\section*{Plug flow in the pressure-squared law for aluminium loss}

Consider AlGaN growth in a horizontal reactor with a long heated inlet, in which the aluminium precursor is lost to ammonia adducts before it reaches the wafer. The pressure-squared law gives the surviving fraction as $S=\exp(-BP^2)$ at reactor pressure $P$. One of its assumptions is plug flow: every molecule spends the same time in the inlet. We replace plug flow by laminar flow with diffusion, derive the resulting term in $P^4$, and evaluate its effect on $S$ and on the alloy composition for a model reactor.

\subsection*{The law, and where plug flow enters}

The following premises hold throughout.
\begin{itemize}
\item The inlet is a channel between parallel plates, with gap $h$, width $W$ and length $L$. Side walls are left out of the model.
\item The gas is ideal, with uniform temperature $T$ and pressure $P$. The total molar flow $F$ and the ammonia mole fraction $X_{\mathrm N}$ stay fixed when $P$ is changed.
\item The aluminium precursor, of molar concentration $c$, is dilute and ammonia is in excess, so the reaction changes neither $F$ nor the ammonia concentration $c_{\mathrm N}$.
\item The precursor is lost irreversibly at the rate $k_2c_{\mathrm N}c$ per unit volume, with $k_2$ independent of pressure. The products add nothing to the layer, and the plates of the inlet take up no precursor.
\item The gallium precursor passes through the inlet without loss.
\end{itemize}

With $R$ the gas constant, the ideal gas law gives the first-order loss constant $k=k_2c_{\mathrm N}$ and the mean gas velocity $U$:
\begin{equation}
k=\frac{k_2X_{\mathrm N}P}{RT},\qquad U=\frac{FRT}{PWh}.
\label{eq:kU}
\end{equation}
Let $s$ be the distance along the inlet. In plug flow the precursor balance is
\begin{equation}
U\frac{dc}{ds}=-kc .
\label{eq:plug}
\end{equation}
Integration from $s=0$ to $s=L$ gives the plug-flow survival
\begin{equation}
S_0=e^{-N},\qquad N=\frac{kL}{U}=BP^2,\qquad B=\frac{k_2X_{\mathrm N}WhL}{F(RT)^2}.
\label{eq:law}
\end{equation}
One factor of $P$ in the loss exponent $N$ comes from the ammonia concentration, and the other from the residence time $L/U$.

Let $y$ be the aluminium fraction of the group-III feed. For a survival $S$, the aluminium and gallium flows leaving the inlet are in the ratio $Sy:(1-y)$. We take equal capture to mean that the layer incorporates the same fraction of each flow. The aluminium content $x$ of the solid then obeys
\begin{equation}
x=\frac{Sy}{Sy+1-y},\qquad\text{or}\qquad \frac{x}{1-x}=S\,\frac{y}{1-y}.
\label{eq:x}
\end{equation}

Plug flow entered in Eq.~\eqref{eq:plug}. That equation moves the gas at the same velocity at every height, and it lets no molecule diffuse along the flow. Both restrictions are lifted next.

\subsection*{Laminar flow with diffusion}

Let $z$ be the height above the lower plate and $\eta=z/h$. Angle brackets denote the average over $0\le\eta\le1$, and a prime denotes $d/d\eta$. We take fully developed laminar flow, with velocity $Uf(\eta)$, where
\begin{equation}
f=6\eta(1-\eta),\qquad \langle f\rangle=1 .
\end{equation}
With $D$ the diffusion coefficient of the precursor, the steady balance becomes
\begin{equation}
Uf\,\frac{\partial c}{\partial s}=D\left(\frac{\partial^2c}{\partial s^2}+\frac{\partial^2c}{\partial z^2}\right)-kc ,
\label{eq:cd}
\end{equation}
with $\partial c/\partial z=0$ at both plates. Define three dimensionless groups:
\begin{equation}
\mathrm{Pe}=\frac{Uh}{D}=\frac{FRT}{W\,PD},\qquad
\theta=\mathrm{Pe}\,\frac{h}{L},\qquad
\kappa=\frac{kh}{U}=N\frac{h}{L}.
\label{eq:groups}
\end{equation}
The first is the P\'eclet number. The second is the ratio of the diffusion time across the gap, $h^2/D$, to the mean residence time. The third is the plug-flow loss exponent for a length of one gap.

We take $PD$ to be constant at fixed temperature and gas composition, as in the kinetic theory of dilute gases. Then $\mathrm{Pe}$ and $\theta$ do not depend on pressure, while $\kappa$ is proportional to $P^2$. Lowering the pressure speeds up diffusion and shortens the residence time by the same factor, so it does not improve the mixing across the gap.

We treat the inlet as long in the following sense: over its whole length the concentration has a developed profile, which keeps its shape as it decays,
\begin{equation}
c=\phi(\eta)\,e^{-\lambda s/h},\qquad \phi>0 .
\label{eq:mode}
\end{equation}
The effect of starting from a uniform feed is examined separately below. Substitution into Eq.~\eqref{eq:cd} gives
\begin{equation}
\phi''+\left[\lambda^2+\mathrm{Pe}\,(\lambda f-\kappa)\right]\phi=0,\qquad \phi'(0)=\phi'(1)=0 .
\label{eq:ode}
\end{equation}
The aluminium flow through a cross-section is the sum of a convective and a diffusive part:
\begin{equation}
J(s)=UWh\left(\langle f\phi\rangle+\frac{\lambda}{\mathrm{Pe}}\langle\phi\rangle\right)e^{-\lambda s/h}.
\label{eq:J}
\end{equation}
The survival is therefore $S=J(L)/J(0)=\exp(-\lambda L/h)$. Plug flow corresponds to $\lambda=\kappa$.

\subsection*{The first correction}

Divide Eq.~\eqref{eq:ode} by $\phi$ and write $w=\phi'/\phi$, so that $\phi''/\phi=w'+w^2$:
\begin{equation}
w'+w^2+\lambda^2+\mathrm{Pe}\,(\lambda f-\kappa)=0 .
\label{eq:ric}
\end{equation}
Now average over the gap. The term $w'$ drops out because $w$ vanishes at both plates, and $\langle f\rangle=1$. This leaves
\begin{equation}
\kappa-\lambda=\frac{\lambda^2+\langle w^2\rangle}{\mathrm{Pe}} .
\label{eq:identity}
\end{equation}
The right-hand side is positive, so $\lambda<\kappa$. For the developed profile, plug flow overestimates the loss of aluminium flow at every pressure.

Next expand in $\kappa$ at fixed $\mathrm{Pe}$. Without reaction, $\lambda=0$ and $w=0$, so both are of first order in $\kappa$. Equation~\eqref{eq:identity} then shows that $\lambda$ and $\kappa$ differ at second order. The first-order part of Eq.~\eqref{eq:ric} is $w'=\kappa\,\mathrm{Pe}\,(1-f)$. Integrating from the lower plate and using $\kappa\,\mathrm{Pe}=\theta N$, we find to this order
\begin{equation}
w=\theta N\,\eta(1-\eta)(1-2\eta),\qquad
\phi=1+\theta N g,\qquad
g=\frac{\eta^2(1-\eta)^2}{2}-\frac{1}{60},
\label{eq:profile}
\end{equation}
where the constant in $g$ sets $\langle\phi\rangle=1$. The average needed in Eq.~\eqref{eq:identity} is
\begin{equation}
\int_0^1\eta^2(1-\eta)^2(1-2\eta)^2\,d\eta=\frac{1}{210},
\end{equation}
and hence
\begin{equation}
\lambda=\kappa-\kappa^2\left(\frac{\mathrm{Pe}}{210}+\frac{1}{\mathrm{Pe}}\right)+O(\kappa^3).
\end{equation}
Multiplying by $L/h$ gives the corrected law:
\begin{equation}
\ln S=-BP^2+\varepsilon B^2P^4+O(P^6),\qquad
\varepsilon=\frac{h}{L}\left(\frac{\mathrm{Pe}}{210}+\frac{1}{\mathrm{Pe}}\right).
\label{eq:result}
\end{equation}
The expansion treats two quantities as small: the relative change of the exponent, $\varepsilon N$, and the largest distortion of the profile, $\theta N/60$.

The first term of $\varepsilon$ comes from shear. By Eq.~\eqref{eq:profile} the surviving precursor is concentrated at mid-height, where the gas is fastest. Since $\langle fg\rangle=1/210$, it travels at the mean velocity $U(1+\theta N/210)$ and has less time to react. The second term comes from diffusion along the flow, which carries precursor down its gradient towards the wafer.

Because $\varepsilon$ does not depend on pressure, a plot of $-(\ln S)/P^2$ against $P^2$ has intercept $B$ and initial slope $-\varepsilon B^2$. The relative change of the exponent can also be written as
\begin{equation}
\varepsilon N=\frac{kh^2}{210\,D}+\frac{kD}{U^2},
\label{eq:rel}
\end{equation}
which does not contain $L$. Lengthening the inlet at fixed pressure and flows thus does not restore plug flow: the relative change stays the same, and the correction $\varepsilon N^2$ to $\ln S$ grows in proportion to $L$.

For the composition, Eq.~\eqref{eq:x} gives $dx/d\ln S=x(1-x)$. If $x_0$ is the plug-flow value, the first correction is
\begin{equation}
x-x_0\simeq x_0(1-x_0)\,\varepsilon B^2P^4 .
\label{eq:dx}
\end{equation}

\subsection*{Size of the correction in a model reactor}

Take an inlet with the assumed dimensions $h=20$~mm, $W=200$~mm and $L=400$~mm. It is run at $T=600$~K with $F=0.01$~mol/s, $X_{\mathrm N}=0.25$ and $y=0.4$. We assume $k_2=1.5$~m$^3$/(mol\,s), and we assume $D=0.6$~cm$^2$/s at 100~kPa. All numbers below belong to this model and describe no particular precursor.

These inputs give $\mathrm{Pe}=41.6$, $\theta=2.08$ and $\varepsilon=0.0111$, of which shear supplies 89\%. The loss exponent $N$ equals one at $B^{-1/2}=20.4$~kPa. The correction $\varepsilon N^2$ reaches a chosen tolerance $\delta$ at
\begin{equation}
P_\delta=B^{-1/2}\left(\frac{\delta}{\varepsilon}\right)^{1/4},
\end{equation}
which is 19.8~kPa for $\delta=0.01$.

To measure the error of stopping at $P^4$, we also solve Eq.~\eqref{eq:ode} without expanding. With $\zeta=\eta-1/2$ the velocity profile is $f=3/2-6\zeta^2$, and the solution symmetric about mid-height is
\begin{equation}
\phi=e^{-\beta\zeta^2/2}\,M\!\left(\nu,\tfrac12,\beta\zeta^2\right),
\end{equation}
where $M$ is Kummer's confluent hypergeometric function and
\begin{equation}
\beta=\sqrt{6\,\mathrm{Pe}\,\lambda},\qquad
\nu=\frac14\left[1-\frac{\lambda^2+\mathrm{Pe}\,(3\lambda/2-\kappa)}{\beta}\right].
\end{equation}
The condition of zero flux at the plates becomes
\begin{equation}
M\!\left(\nu,\tfrac12,\tfrac{\beta}{4}\right)=4\nu\,M\!\left(\nu+1,\tfrac32,\tfrac{\beta}{4}\right).
\label{eq:root}
\end{equation}
Its smallest positive root $\lambda$ gives the unexpanded survival $S_{\mathrm m}$ of the developed profile. The table compares it with $S_0$ and with $S_1=\exp(-N+\varepsilon N^2)$. The contents $x_0$ and $x_1$ follow from Eq.~\eqref{eq:x} with $S_0$ and $S_1$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$P$ (kPa) & $N$ & $S_0$ & $S_1$ & $S_{\mathrm m}$ & $x_0$ (\%) & $x_1$ (\%)\\
\hline
10 & 0.241 & 0.7858 & 0.7863 & 0.7863 & 34.38 & 34.39\\
20 & 0.964 & 0.3812 & 0.3852 & 0.3851 & 20.26 & 20.43\\
30 & 2.17 & 0.1142 & 0.1203 & 0.1200 & 7.07 & 7.43\\
40 & 3.86 & 0.0211 & 0.0249 & 0.0245 & 1.39 & 1.63\\
\hline
\end{tabular}
\end{center}

The first correction raises the survival by 1.0\% at 20~kPa and by 18\% at 40~kPa. At the higher pressure the two expansion parameters are $\varepsilon N=0.043$ and $\theta N/60=0.13$. There the correction to $\ln S$ is 0.165, against 0.149 from Eq.~\eqref{eq:root}, so the $P^4$ term overstates it by 11\%.

The absolute shift in composition does not follow the relative shift in survival, because the factor $x_0(1-x_0)$ in Eq.~\eqref{eq:dx} falls as aluminium is lost. Among the four rows the shift is largest at 30~kPa, where it is 0.35 percentage points.

\subsection*{Starting from a uniform feed}

A feed that enters with uniform concentration needs some distance to develop the profile of Eq.~\eqref{eq:mode}. We bound this effect for the shear part of the problem, that is, with diffusion along the flow omitted. The term $\lambda^2$ then disappears from Eq.~\eqref{eq:ode}, which becomes a Sturm--Liouville problem with weight $f$. Its modes $\phi_n$ have decay constants $\lambda_0<\lambda_1<\dots$, and $\phi_0$ is the developed profile. Expanding the uniform feed in these modes gives
\begin{equation}
S=\sum_{n\ge0}A_ne^{-\lambda_nL/h},\qquad
A_n=\frac{\langle f\phi_n\rangle^2}{\langle f\phi_n^2\rangle}.
\end{equation}
No weight $A_n$ is negative, and by Parseval's theorem the weights sum to $\langle f\rangle=1$. It follows that
\begin{equation}
A_0\,e^{-\lambda_0L/h}\le S\le e^{-\lambda_0L/h}.
\end{equation}
A uniform feed therefore lowers the survival by a fraction of at most $1-A_0$. Inserting Eq.~\eqref{eq:profile} gives, to leading order,
\begin{equation}
1-A_0\simeq\theta^2N^2\left(\langle fg^2\rangle-\langle fg\rangle^2\right)=\frac{53}{646800}\,\theta^2N^2 .
\end{equation}
The product $\theta N=kh^2/D$ does not contain $L$. This bound thus stays fixed as the inlet is lengthened, while $\varepsilon N^2$ grows. At 40~kPa the unexpanded profile gives $1-A_0=0.44$\%, which is less than a twentieth of $\varepsilon N^2$.

\subsection*{What equal capture means without plug flow}

In plug flow the gas is uniform across the gap, so capture in proportion to the flows and capture in proportion to the concentrations at the plate give the same composition. Without plug flow the two rules differ: gallium remains uniform, but aluminium is depleted near the plates.

Suppose that each metal is incorporated in proportion to its concentration at the lower plate at $s=L$, with the same coefficient for both. Then $S$ in Eq.~\eqref{eq:x} is replaced by $\Gamma S$, where $\Gamma$ is the aluminium concentration at the plate divided by $J/(UWh)$. Averaging Eq.~\eqref{eq:ode} over the gap shows that the bracket in Eq.~\eqref{eq:J} equals $\kappa\langle\phi\rangle/\lambda$. With $\lambda/\kappa\simeq1-\varepsilon N$ and $g(0)=-1/60$,
\begin{equation}
\Gamma=\frac{\lambda\,\phi(0)}{\kappa\,\langle\phi\rangle},\qquad
\ln\Gamma=-\gamma BP^2+O(P^4),\qquad
\gamma=\varepsilon+\frac{\theta}{60},
\end{equation}
where $\phi(0)$ is the value at $\eta=0$. In the model reactor $\gamma=0.0457$.

This term is of lower order in pressure than the correction to $S$, and it has the opposite sign. With the unexpanded profile, capture at the plate puts $x/(1-x)$ below its plug-flow value by 3.3\% at 20~kPa and by 2.2\% at 40~kPa. Capture in proportion to the flows puts it above that value by 1.0\% and 16\%.

The leading term of $\ln\Gamma$ has the same pressure dependence as the original law, so it changes the apparent constant and leaves the form intact. A fit of Eqs.~\eqref{eq:law} and \eqref{eq:x} to compositions in the limit of low pressure returns $B$ for capture in proportion to the flows, and $B(1+\gamma)$ for capture at the plate. Under either rule, the departure from the pressure-squared form begins at order $P^4$.

How far, and in which direction, does the composition depart from its plug-flow value as the pressure rises? The plot shows the relative change of $x/(1-x)$ in the model reactor, at fixed $\mathrm{Pe}=41.6$ and $\theta=2.08$: for capture in proportion to the flows it is $S_{\mathrm m}/S_0-1$, which is positive and which the $P^4$ result $S_1/S_0-1$ increasingly overstates. For capture at the plate it is $\Gamma S_{\mathrm m}/S_0-1$, which first falls below zero as aluminium is depleted near the plate, then turns upward and changes sign a little above 40 kPa, where the gain in survival overtakes the depletion.

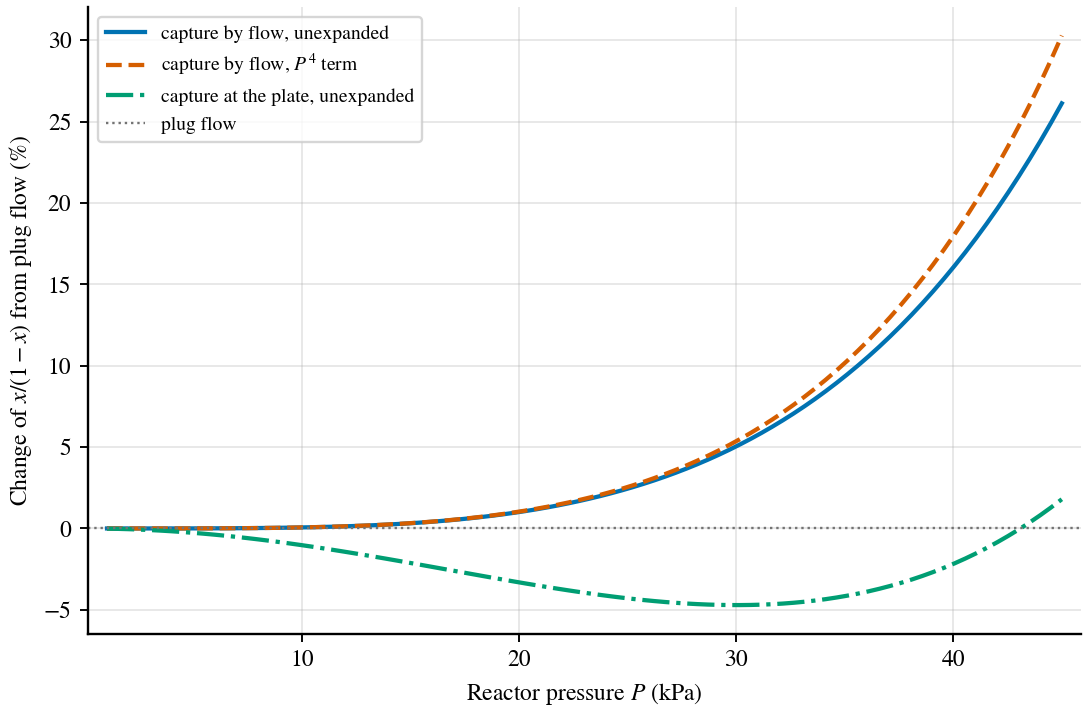

